**Prediction: the same electron cloud, stretched to twice the radius.**

The figure shows a model charge: one electron in a lopsided cloud, confined to a sphere of radius $R=1$ Å. Its exact potential is compared with formulas that place a charge, a dipole and a quadrupole at the sphere's centre. The comparison runs along one line, close to the dipole's axis.

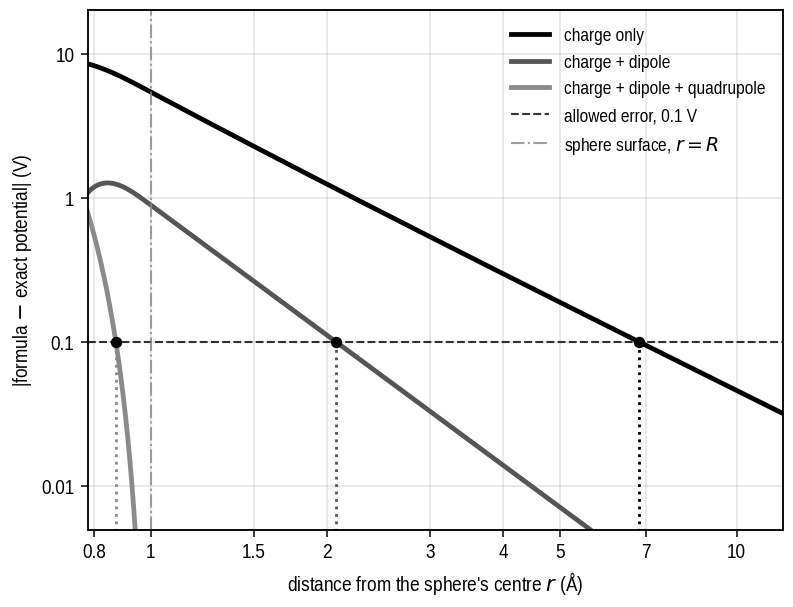

Now let $R=2$ Å, with the total charge and the shape of the cloud unchanged. All distances double, and Coulomb potentials go as charge over distance, so every error reappears at twice the distance with half its size. On these logarithmic axes, each curve slides right by a factor of 2 and down by a factor of 2, without changing shape.

The new ranges can therefore be read from the old curves. Whatever will land on the dashed 0.1 V line now sits at 0.2 V, three tenths of the way up to the 1 V gridline. Follow that level to each curve and double the distance you find there. I predict:

- **Charge only:** good to 0.1 V beyond about 9.7 Å.
- **Charge + dipole:** good beyond about 3.3 Å.
- **Charge + dipole + quadrupole:** good everywhere outside the sphere, now from 2 Å outwards.

Compare these with the present dots. The cloud has doubled in size, but the first two ranges have not doubled. The slide to the right doubles a range, and the slide down takes part of that back: a lot on a gentle slope, little on a steep one. The black curve falls nearly as $1/r^2$, so its range grows by only about $\sqrt2$. The dark grey one falls as $1/r^3$ outside the sphere and gains a factor $2^{2/3}\approx1.6$. The light grey curve is so steep that its dot should move by almost the full factor of 2, staying inside the surface. It plunges there because this cloud has no moments beyond the quadrupole, which makes the third formula exact outside.